## Conventions and the statement to be derived

I describe a molecule as a set of point charges $e_i$ at positions $\mathbf r_i$, measured from a chosen centre and lying within a distance $\sigma$ of it. The interaction is electrostatic, the units are SI, and $k=1/(4\pi\varepsilon_0)$. Repeated Cartesian indices are summed, $\epsilon_{abc}$ is the Levi-Civita symbol in right-handed axes, and $(-1)!!=1$.

The molecule sits in a potential $V$ whose sources are all farther than $\sigma$ from the centre, so that $\nabla^2V=0$ over the molecule. I write the field and its derivatives at the centre as

$$F_a=-\partial_aV,\qquad F_{a_1\dots a_l}=-\partial_{a_1}\cdots\partial_{a_l}V .$$

These tensors are symmetric because derivatives commute, and traceless by Laplace's equation. The letter $F$ is reserved for fields, and forces are written $\mathbf f$.

I use the traceless moments

$$\xi^{(l)}_{a_1\dots a_l}=\frac{(-1)^l}{l!}\sum_i e_i\,r_i^{2l+1}\,T_{a_1\dots a_l}(\mathbf r_i),\qquad T_{a_1\dots a_l}(\mathbf r)=\partial_{a_1}\cdots\partial_{a_l}\frac1r . \tag{1}$$

They are symmetric, and traceless because $1/r$ is harmonic. The product $r^{2l+1}T$ is a polynomial of degree $l$, so a charge at the centre is allowed. Rank 0 is the total charge $q$, and the next three ranks, with the label $i$ suppressed on the coordinates, are

$$\mu_a=\sum_i e_ir_a,\qquad \Theta_{ab}=\tfrac12\sum_i e_i\,(3r_ar_b-r^2\delta_{ab}),$$

$$\Omega_{abc}=\tfrac12\sum_i e_i\left[5r_ar_br_c-r^2(r_a\delta_{bc}+r_b\delta_{ac}+r_c\delta_{ab})\right].$$

Both derivations need one algebraic fact:

$$T_{a_1\dots a_l}(\mathbf r)=(-1)^l(2l-1)!!\,\frac{r_{a_1}\cdots r_{a_l}}{r^{2l+1}}+[\delta], \tag{2}$$

where $[\delta]$ stands for terms that contain at least one Kronecker delta. It follows by induction. A further derivative $\partial_a$ either acts on $r^{-(2l+1)}$, giving $-(2l+1)r_a/r^{2l+3}$, or acts on a component $r_b$, giving $\delta_{ab}$; a term that already contains a delta keeps it.

The first result to be derived is the torque about the centre,

$$\tau_a=\epsilon_{abc}\sum_{l\ge1}\frac{l}{(2l-1)!!}\,\xi^{(l)}_{b\,d_2\dots d_l}F_{c\,d_2\dots d_l}
=\epsilon_{abc}\left(\mu_bF_c+\tfrac23\Theta_{bd}F_{cd}+\tfrac15\Omega_{bdg}F_{cdg}+\cdots\right). \tag{3}$$

The second concerns an isolated pair of molecules A and B. Let $\mathbf R$ run from the centre of A to the centre of B, with $\mathbf u=\mathbf R/R$ and $R>\sigma_A+\sigma_B$. Each molecule then satisfies the condition on the sources stated above. With each torque taken about that molecule's own centre, and $\mathbf f_B$ the total force on B,

$$\boldsymbol\tau_A+\boldsymbol\tau_B+\mathbf R\times\mathbf f_B=0 . \tag{4}$$

I carry one example through both routes, a model of a positive ion meeting an N₂ molecule in a nitrogen process plasma. A is a point charge $q$. B is a neutral, centrosymmetric linear molecule with its axis along the unit vector $\mathbf n$, so its odd moments vanish. Axial symmetry and zero trace fix its quadrupole as

$$\Theta_{ab}=\tfrac12\Theta\,(3n_an_b-\delta_{ab}).$$

I write $w=\mathbf n\cdot\mathbf u=\cos\theta$. For components I choose $\mathbf u=\hat{\mathbf z}$ and $\mathbf n=(\sin\theta,0,\cos\theta)$, so that a positive $\tau_y$ tends to increase $\theta$.

## Route 1: adding up the forces on the charges

### Torque on one molecule

The force on charge $i$ is $e_i\mathbf F(\mathbf r_i)$, and the torque about the centre is

$$\tau_a=\epsilon_{abc}\sum_i e_i\,r_{ib}\,F_c(\mathbf r_i).$$

I expand the field in a Taylor series about the centre, numbering the terms so that term $l$ has $l-1$ powers of the position:

$$F_c(\mathbf r)=\sum_{l\ge1}\frac{1}{(l-1)!}\,r_{d_2}\cdots r_{d_l}\,F_{c\,d_2\dots d_l}.$$

The lever arm supplies one more power. In terms of the raw moments $M_{a_1\dots a_l}=\sum_ie_i\,r_{ia_1}\cdots r_{ia_l}$,

$$\tau_a=\epsilon_{abc}\sum_{l\ge1}\frac{1}{(l-1)!}\,M_{b\,d_2\dots d_l}\,F_{c\,d_2\dots d_l}. \tag{5}$$

To pass to traceless moments I insert (2) into (1) and solve for $M$:

$$M_{a_1\dots a_l}=\frac{l!}{(2l-1)!!}\,\xi^{(l)}_{a_1\dots a_l}+[\delta]. \tag{6}$$

A delta in (6) can enter (5) in two ways. If it joins two of the indices $d_j$, it takes a trace of the field tensor, which is zero. If it joins $b$ to one of the $d_j$, it produces $\epsilon_{abc}F_{cb\dots}$, the contraction of an antisymmetric pair with a symmetric pair, which is also zero. All the delta terms therefore drop out, and the coefficient of rank $l$ becomes

$$\frac{1}{(l-1)!}\cdot\frac{l!}{(2l-1)!!}=\frac{l}{(2l-1)!!}.$$

This is (3). The first four coefficients are $1$, $2/3$, $1/5$ and $4/105$. The total charge does not appear, because every term of (5) contains the lever arm.

The same Taylor series without the lever arm gives the force. Rank $l$ now comes with $1/l!$, and every delta in (6) takes a trace of the field tensor, so

$$f_a=qF_a+\sum_{l\ge1}\frac{\xi^{(l)}_{b_1\dots b_l}F_{a\,b_1\dots b_l}}{(2l-1)!!}
=qF_a+\mu_bF_{ab}+\tfrac13\Theta_{bc}F_{abc}+\cdots. \tag{7}$$

### Balance for the pair

Let the charges $e_i$ of A lie at $\mathbf r_i$ from the centre of A, and the charges $e_j$ of B at $\mathbf s_j$ from the centre of B. The vector from $i$ to $j$ and the Coulomb force on $j$ due to $i$ are

$$\mathbf D_{ij}=\mathbf R+\mathbf s_j-\mathbf r_i,\qquad \mathbf f_{ij}=k\,e_ie_j\,\frac{\mathbf D_{ij}}{D_{ij}^3}.$$

The force on $i$ due to $j$ is $-\mathbf f_{ij}$. Hence

$$\boldsymbol\tau_A=-\sum_{ij}\mathbf r_i\times\mathbf f_{ij},\qquad \boldsymbol\tau_B=\sum_{ij}\mathbf s_j\times\mathbf f_{ij},\qquad \mathbf f_B=\sum_{ij}\mathbf f_{ij}.$$

When I add the three terms of (4), the three lever arms combine into $\mathbf D_{ij}$:

$$\boldsymbol\tau_A+\boldsymbol\tau_B+\mathbf R\times\mathbf f_B=\sum_{ij}\mathbf D_{ij}\times\mathbf f_{ij}=0 .$$

Each summand vanishes because the force is parallel to the separation. This proves (4) for the full Coulomb interaction.

To see what survives truncation, I scale the molecules separately, $\mathbf r_i\to\lambda\mathbf r_i$ and $\mathbf s_j\to\kappa\mathbf s_j$, with $\lambda$ and $\kappa$ between 0 and 1. By (1), the rank-$l$ moment of A scales as $\lambda^l$ and the rank-$l'$ moment of B as $\kappa^{l'}$. The part of A's potential proportional to $\lambda^l$ is a contraction of its raw moment with the traceless tensor $T$, so by (6) it is the potential of A's rank-$l$ moment. The same holds for B. The coefficient of $\lambda^l\kappa^{l'}$ in each term of (4) is therefore the contribution of that pair of ranks. Since (4) holds for all these $\lambda$ and $\kappa$, each coefficient vanishes: the balance holds separately for every pair $(l,l')$.

For two dipoles, I put the field $k[3(\boldsymbol\mu\cdot\mathbf u)\mathbf u-\boldsymbol\mu]/R^3$ of each into the first term of (3) for the other. The terms in $\boldsymbol\mu_A\times\boldsymbol\mu_B$ cancel in the sum, leaving

$$\boldsymbol\tau_A+\boldsymbol\tau_B=\frac{3k}{R^3}\left[(\boldsymbol\mu_B\cdot\mathbf u)\,\boldsymbol\mu_A+(\boldsymbol\mu_A\cdot\mathbf u)\,\boldsymbol\mu_B\right]\times\mathbf u .$$

The two torques thus need not be equal and opposite. Equation (7) gives

$$\mathbf f_B=\frac{3k}{R^4}\left\{(\boldsymbol\mu_B\cdot\mathbf u)\,\boldsymbol\mu_A+(\boldsymbol\mu_A\cdot\mathbf u)\,\boldsymbol\mu_B+\left[\boldsymbol\mu_A\cdot\boldsymbol\mu_B-5(\boldsymbol\mu_A\cdot\mathbf u)(\boldsymbol\mu_B\cdot\mathbf u)\right]\mathbf u\right\},$$

and the moment $\mathbf R\times\mathbf f_B$ of its first two terms cancels their sum.

### The ion and the linear molecule

At the centre of B the ion produces

$$F_{ab}=-\frac{kq}{R^3}(3u_au_b-\delta_{ab}),\qquad F_{abc}=\frac{3kq}{R^4}\left(5u_au_bu_c-u_a\delta_{bc}-u_b\delta_{ac}-u_c\delta_{ab}\right).$$

The contraction needed in (3) is

$$\Theta_{bd}F_{cd}=-\frac{kq\Theta}{2R^3}\left(9w\,n_bu_c-3n_bn_c-3u_bu_c+\delta_{bc}\right).$$

The last three terms are symmetric in $b$ and $c$, and $\epsilon_{abc}$ removes them. With the factor $2/3$ the first gives

$$\boldsymbol\tau_B=\frac{3kq\Theta}{R^3}\,w\;\mathbf u\times\mathbf n,\qquad \tau_{B,y}=\frac{3q\Theta\sin\theta\cos\theta}{4\pi\varepsilon_0R^3}. \tag{8}$$

The quadrupole term of (7) is

$$\mathbf f_B=\frac{kq\Theta}{R^4}\left[\tfrac12(15w^2-3)\,\mathbf u-3w\,\mathbf n\right]. \tag{9}$$

Its moment is $\mathbf R\times\mathbf f_B=-3kq\Theta\,w\;\mathbf u\times\mathbf n/R^3=-\boldsymbol\tau_B$. The point ion has no lever arm about its own centre, so $\boldsymbol\tau_A=0$ and (4) is satisfied.

## Route 2: rotating the energy

Here I start again from (1) and (2) and work with the scalar energy. Force and torque are defined by virtual work. Under a rigid displacement $\delta\mathbf x$ and a rigid rotation $\delta\boldsymbol\phi$ about the centre,

$$\delta U=-\mathbf f\cdot\delta\mathbf x-\boldsymbol\tau\cdot\delta\boldsymbol\phi . \tag{10}$$

### Energy of one molecule

I first take a single source charge $Q$ at $\mathbf S$, with $S>\sigma$. The generating function of the Legendre polynomials gives

$$U=kQ\sum_i\frac{e_i}{|\mathbf S-\mathbf r_i|}=kQ\sum_{l\ge0}\frac{1}{S^{l+1}}\sum_ie_i\,r_i^l\,P_l(\cos\gamma_i),$$

where $\gamma_i$ is the angle between $\mathbf r_i$ and the unit vector $\hat{\mathbf S}$. The same generating function, applied to $1/|\mathbf r-t\hat{\mathbf S}|$ for small $t$, shows that

$$\frac{(-1)^l}{l!}\,(\hat{\mathbf S}\cdot\nabla)^l\,\frac1r=\frac{P_l(\cos\gamma)}{r^{l+1}}.$$

Contracting (1) with $l$ copies of $\hat{\mathbf S}$ therefore yields the inner sum over charges, and the rank-$l$ energy is

$$U_l=\frac{kQ}{S^{l+1}}\;\xi^{(l)}_{a_1\dots a_l}\hat S_{a_1}\cdots\hat S_{a_l}. \tag{11}$$

By (2), the field tensor of this source at the centre is

$$F_{a_1\dots a_l}=-kQ\,(-1)^l\,T_{a_1\dots a_l}(\mathbf S)=-\frac{kQ\,(2l-1)!!}{S^{l+1}}\,\hat S_{a_1}\cdots\hat S_{a_l}+[\delta].$$

The delta terms vanish on contraction with the traceless $\xi^{(l)}$. Comparison with (11) then shows that $U_l$ is that contraction divided by $-(2l-1)!!$. This relation is linear in the source, so by superposition it holds for any set of sources outside the radius $\sigma$:

$$U=qV-\sum_{l\ge1}\frac{\xi^{(l)}_{a_1\dots a_l}F_{a_1\dots a_l}}{(2l-1)!!}=qV-\mu_aF_a-\tfrac13\Theta_{ab}F_{ab}-\tfrac1{15}\Omega_{abc}F_{abc}-\cdots, \tag{12}$$

with $V$ evaluated at the centre.

### Torque on one molecule

I now turn the molecule through $\delta\boldsymbol\phi$ with the sources and the centre held fixed. The field tensors and $qV$ do not change. Each position changes by $\delta\mathbf r=\delta\boldsymbol\phi\times\mathbf r$, that is, $\delta r_c=\epsilon_{abc}\,\delta\phi_a\,r_b$. The moments (1) are Cartesian tensors built from these positions, so each of their indices changes in the same way:

$$\delta\xi^{(l)}_{c_1\dots c_l}=\sum_{p=1}^{l}\epsilon_{abc_p}\,\delta\phi_a\;\xi^{(l)}_{c_1\dots b\dots c_l},$$

where $b$ stands in place $p$. In (12) this variation is contracted with a symmetric field tensor. The moment is symmetric too, so relabelling the indices makes the $l$ terms equal:

$$\delta U=-\delta\phi_a\,\epsilon_{abc}\sum_{l\ge1}\frac{l}{(2l-1)!!}\,\xi^{(l)}_{b\,d_2\dots d_l}F_{c\,d_2\dots d_l}.$$

Since $\delta\boldsymbol\phi$ is arbitrary, comparison with (10) gives (3). In this route the numerator $l$ counts the indices that rotate, and the denominator is inherited from the energy.

### Balance for the pair

Dividing (11) by $Q$ gives the potential that a rank-$l$ moment produces at $\mathbf S$. With (2) and the zero trace of the moment, the potential of A at the centre of B is

$$V(\mathbf R)=k\sum_{l\ge0}\frac{(-1)^l}{(2l-1)!!}\,\xi^{A}_{a_1\dots a_l}\,T_{a_1\dots a_l}(\mathbf R).$$

I insert this in (12) for B and obtain $U=\sum_{l,l'}U_{ll'}$, with

$$U_{ll'}=\frac{k\,(-1)^l}{(2l-1)!!\,(2l'-1)!!}\;\xi^A_{a_1\dots a_l}\,\xi^B_{b_1\dots b_{l'}}\,T_{a_1\dots a_lb_1\dots b_{l'}}(\mathbf R). \tag{13}$$

This mutual energy is both the energy of B in the field of A and that of A in the field of B, so its variations give both torques.

Because $1/R$ is unchanged by rotation, $T(\mathbf R)$ transforms as a tensor when $\mathbf R$ is rotated. All indices in (13) are contracted. Each $U_{ll'}$ is therefore unchanged when the two molecules and $\mathbf R$ are rotated together.

I take such a rotation about the centre of A and split it, to first order, into three motions. A turns through $\delta\boldsymbol\phi$ about its centre, B turns through $\delta\boldsymbol\phi$ about its centre, and the centre of B moves by $\delta\boldsymbol\phi\times\mathbf R$. By (10) and the cyclic property of the triple product,

$$0=\delta U=-\boldsymbol\tau_A\cdot\delta\boldsymbol\phi-\boldsymbol\tau_B\cdot\delta\boldsymbol\phi-\mathbf f_B\cdot(\delta\boldsymbol\phi\times\mathbf R)
=-\delta\boldsymbol\phi\cdot\left(\boldsymbol\tau_A+\boldsymbol\tau_B+\mathbf R\times\mathbf f_B\right).$$

This holds for every $\delta\boldsymbol\phi$, which proves (4). The argument applies to each $U_{ll'}$ by itself. A truncated expansion therefore obeys the balance provided the force and both torques come from the same set of terms.

### The ion and the linear molecule

Seen from B, the ion lies in the direction $-\mathbf u$. Equation (11) with $l=2$ gives

$$U=\frac{kq\Theta}{R^3}\,P_2(w),\qquad P_2(w)=\tfrac12(3w^2-1). \tag{14}$$

I differentiate a general function $U(R,w)$ first. Turning the molecule changes $w$ by $(\delta\boldsymbol\phi\times\mathbf n)\cdot\mathbf u=\delta\boldsymbol\phi\cdot(\mathbf n\times\mathbf u)$. Moving it at fixed $\mathbf n$ changes $w$ according to $\nabla_{\mathbf R}\,w=(\mathbf n-w\mathbf u)/R$. Thus

$$\boldsymbol\tau_B=\frac{\partial U}{\partial w}\,\mathbf u\times\mathbf n,\qquad \mathbf f_B=-\frac{\partial U}{\partial R}\,\mathbf u-\frac1R\frac{\partial U}{\partial w}\,(\mathbf n-w\mathbf u), \tag{15}$$

and $\boldsymbol\tau_B+\mathbf R\times\mathbf f_B=0$ for any differentiable $U(R,w)$. For (14), $\partial U/\partial w=3kq\Theta w/R^3$ and $\partial U/\partial R=-3U/R$. Substituting these in (15) reproduces (8) and (9).

## The two routes on one charge model

To compare numbers I represent B by charges $\eta$ at $\pm h\mathbf n$ and $-2\eta$ at the centre, so that $\Theta=2\eta h^2$. I assume $\eta/e$ = −0.5, with $e$ the elementary charge, and $h$ = 0.05 nm, which gives $\Theta$ = −0.00250 $e\,\mathrm{nm}^2$. These are parameters of the model, and the values below belong to the model. The ion has $q=+e$, and I take $R$ = 0.5 nm and $\theta$ = 30°.

The energy scale is $kq\Theta/R^3$ = −28.8 meV. It is negative, so (14) has its minima with the axis pointing at the ion, and the side-on orientation lies 43.2 meV higher. Equation (8) gives $\tau_{B,y}$ = −37.4 meV, turning the axis towards the ion. Equation (9) gives a radial force $f_{B,z}$ = −108 meV/nm and a transverse force $f_{B,x}$ = 74.8 meV/nm. The moment of the latter, $Rf_{B,x}$ = 37.4 meV, cancels the torque.

The force sum of Route 1 can be done for this model without expansion. The two end charges lie at distances $D_\pm=(R^2+h^2\pm2Rh\cos\theta)^{1/2}$ from the ion, and

$$\tau_{B,y}=kq\,\eta\,hR\sin\theta\left(D_-^{-3}-D_+^{-3}\right). \tag{16}$$

In Route 2 the even ranks $l\ge2$ have $U_l=2kq\eta h^lP_l(w)/R^{l+1}$, and (15) gives

$$\tau_{B,y}=2kq\,\eta\sin\theta\sum_{l=2,4,\dots}\frac{h^l}{R^{l+1}}\,P_l'(\cos\theta). \tag{17}$$

| Evaluation | $\tau_{B,y}$ (meV) |
|---|---|
| Series (17), rank 2 | −37.4114 |
| Series (17), through rank 4 | −38.1128 |
| Series (17), through rank 6 | −38.1163 |
| Force sum (16) | −38.1163 |

At this geometry the quadrupole term differs from the force sum by 1.8 percent. Through rank 6 the relative difference is 1.4 × 10⁻⁶.

The error of the truncated series falls with separation, and falls faster the more ranks are kept. The plot shows the magnitude of the relative difference between (17) and the force sum (16) against $R$, with $h$ = 0.05 nm and $\theta$ = 30° held fixed. For $R\gg h$ the first omitted term dominates, so the curves for rank 2, through rank 4 and through rank 6 fall as $(h/R)^2$, $(h/R)^4$ and $(h/R)^6$.

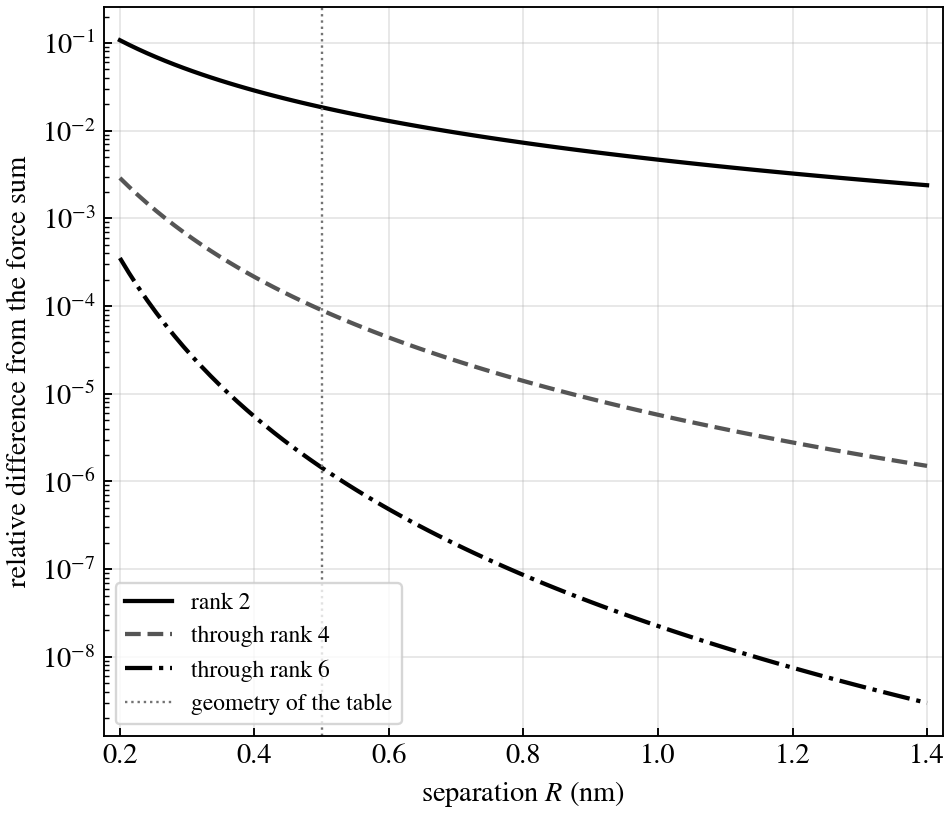

## What each route assumes

**Shared premises.** Both routes use electrostatics, superposition, the definition (1) with the identity (2), and sources outside the sphere that encloses the molecule. Both take each torque about the centre used for that molecule's moments. The choice of centre does not affect the balance. Moving B's centre by $\mathbf p$ changes $\boldsymbol\tau_B$ by $-\mathbf p\times\mathbf f_B$ and $\mathbf R\times\mathbf f_B$ by the opposite amount, and the same cancellation occurs for A because $\mathbf f_A=-\mathbf f_B$.

**Route 1** uses the forces at one instant and no energy function. It does not require rigidity, so (3) holds for a distorted molecule if the moments are those of the distorted distribution. Its proof of the unexpanded balance requires pairwise forces that are equal, opposite and directed along the line joining the charges; the inverse-square law plays no part in that step.

In the torque (5), the passage from raw to traceless moments uses the symmetry of the field tensors and, from rank 3 upward, Laplace's equation, since a delta needs two indices $d_j$ to take a trace. At rank 3, equation (6) reads

$$M_{bdg}=\tfrac25\Omega_{bdg}+\tfrac15\left(m_b\delta_{dg}+m_d\delta_{bg}+m_g\delta_{bd}\right),\qquad \mathbf m=\sum_ie_i\,r_i^2\,\mathbf r_i .$$

If a smooth source density $\rho$ overlapped the molecule, the rank-3 term of (5) would keep the extra torque $\tfrac1{10}\mathbf m\times\nabla^2\mathbf F=\mathbf m\times\nabla\rho/(10\varepsilon_0)$. The premise of external sources removes it.

**Route 2** assumes that force and torque derive from an energy that depends on positions and orientations, and that the moments turn rigidly in the virtual rotation. Its torque formula rests on the $1/r$ potential through the Legendre expansion. Its proof of the balance requires a differentiable energy that is unchanged when the whole pair is translated or rotated, and makes no use of pairwise forces. It therefore also covers an induction energy $-\tfrac12\alpha_{ab}F_aF_b$ with a polarizability $\alpha_{ab}$ that turns with the molecule. For the ion and the linear molecule this energy is a function of $R$ and $w$, so (15) applies to it.

**Isolation** enters Route 1 as the absence of third charges and Route 2 as rotational invariance. If a uniform external field $\mathbf E$ is added and its forces and torques are counted, (3) and (7) turn the right side of (4) into $(\boldsymbol\mu_A+\boldsymbol\mu_B+q_B\mathbf R)\times\mathbf E$.

**Reading (4) as a conservation law** takes two further premises: the motion is Newtonian, and the centres are the centres of mass. The internal angular momenta then obey $\dot{\mathbf J}_A=\boldsymbol\tau_A$ and $\dot{\mathbf J}_B=\boldsymbol\tau_B$. With reduced mass $m_r$, the relative motion obeys $m_r\ddot{\mathbf R}=\mathbf f_B$, so the orbital angular momentum $\mathbf L=m_r\mathbf R\times\dot{\mathbf R}$ changes at the rate $\mathbf R\times\mathbf f_B$. Equation (4) becomes

$$\frac{d}{dt}\left(\mathbf J_A+\mathbf J_B+\mathbf L\right)=0 .$$

In the ion–molecule encounter, the angular momentum that the torque (8) gives to the molecule's rotation is taken from the orbital motion of the pair by the transverse part of the force (9).